# Two beams fix the fringe ratio

Light enters a waveguide with two partly reflecting facets. Each round trip multiplies its amplitude by $z=\rho e^{i\varphi}$, where $\rho<1$ combines reflection and loss, and $\varphi$ is the phase gained. Panel (a) shows the resulting output beams: $A$, $Az$, $Az^2$, and so on. Panel (b) gives the calculated power as they are added, for one guided mode and a source much narrower than a fringe.

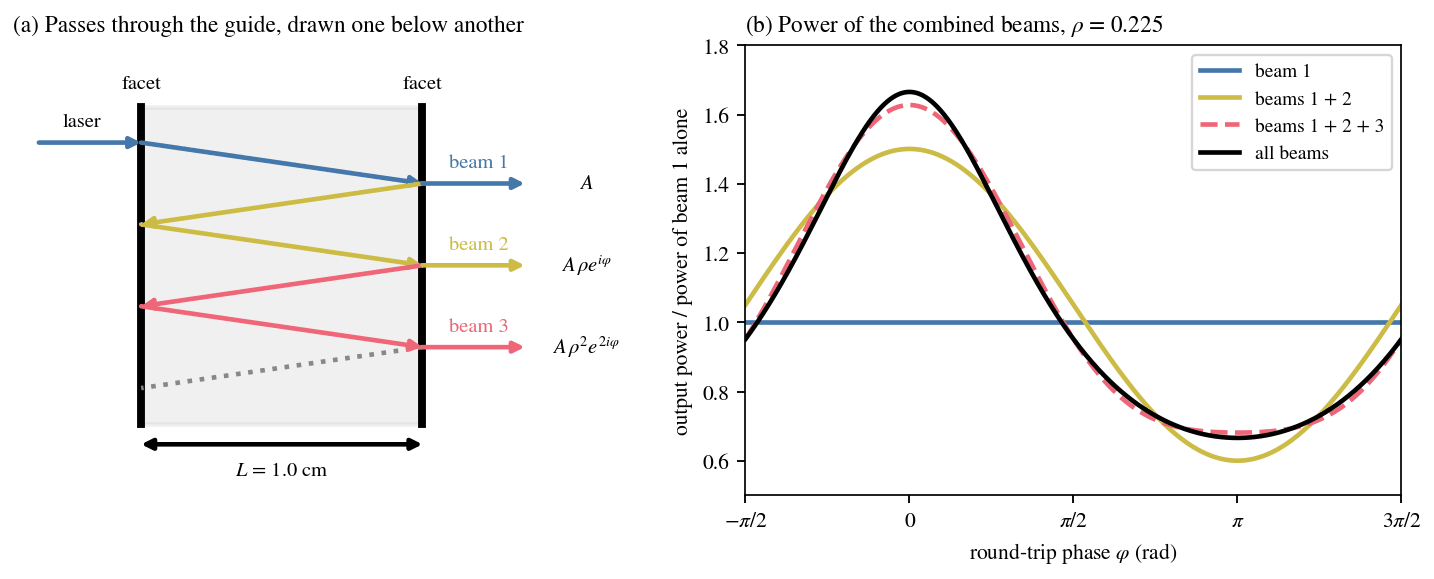

**Derivation.** Let $S_N$ be the summed amplitude of the first $N$ beams and $S$ that of all beams. The beams left out begin with $Az^N$ and continue by the same factor $z$, so together they equal $z^N S$. Hence

$$S_N=(1-z^N)\,S .$$

At $\varphi=0$, $z=\rho$; at $\varphi=\pi$, $z=-\rho$. For even $N$, $z^N=\rho^N$ in both places, so leaving out the later beams scales both powers by the same factor, $(1-\rho^N)^2$. Their ratio is therefore already that of the infinite sum:

$$\frac{P_N(0)}{P_N(\pi)}=\frac{P(0)}{P(\pi)}=\left(\frac{1+\rho}{1-\rho}\right)^2\qquad (N\ \text{even}).$$

For odd $N$, the power is scaled by $(1-\rho^N)^2$ at $\varphi=0$ but by $(1+\rho^N)^2$ at $\varphi=\pi$, so the ratio is too small.

**Test, one beam at a time.**

- **Beam 1** gives the flat blue line: no fringe, ratio 1.
- **Beam 2** creates the fringe. The yellow curve runs from about 1.50 down to 0.60, a ratio of 2.5.
- **Beam 3** sharpens the peak, but also raises the floor. The dashed extremes, about 1.63 and 0.68, give only 2.4.
- **All later beams** lead to the black curve. Read its top and bottom and divide: the yellow ratio returns, although neither extreme coincides with its yellow counterpart.

The later beams thus reshape the fringe, narrowing the peak and broadening the trough, while the ratio of its extremes still measures $\rho$ exactly as two beams would.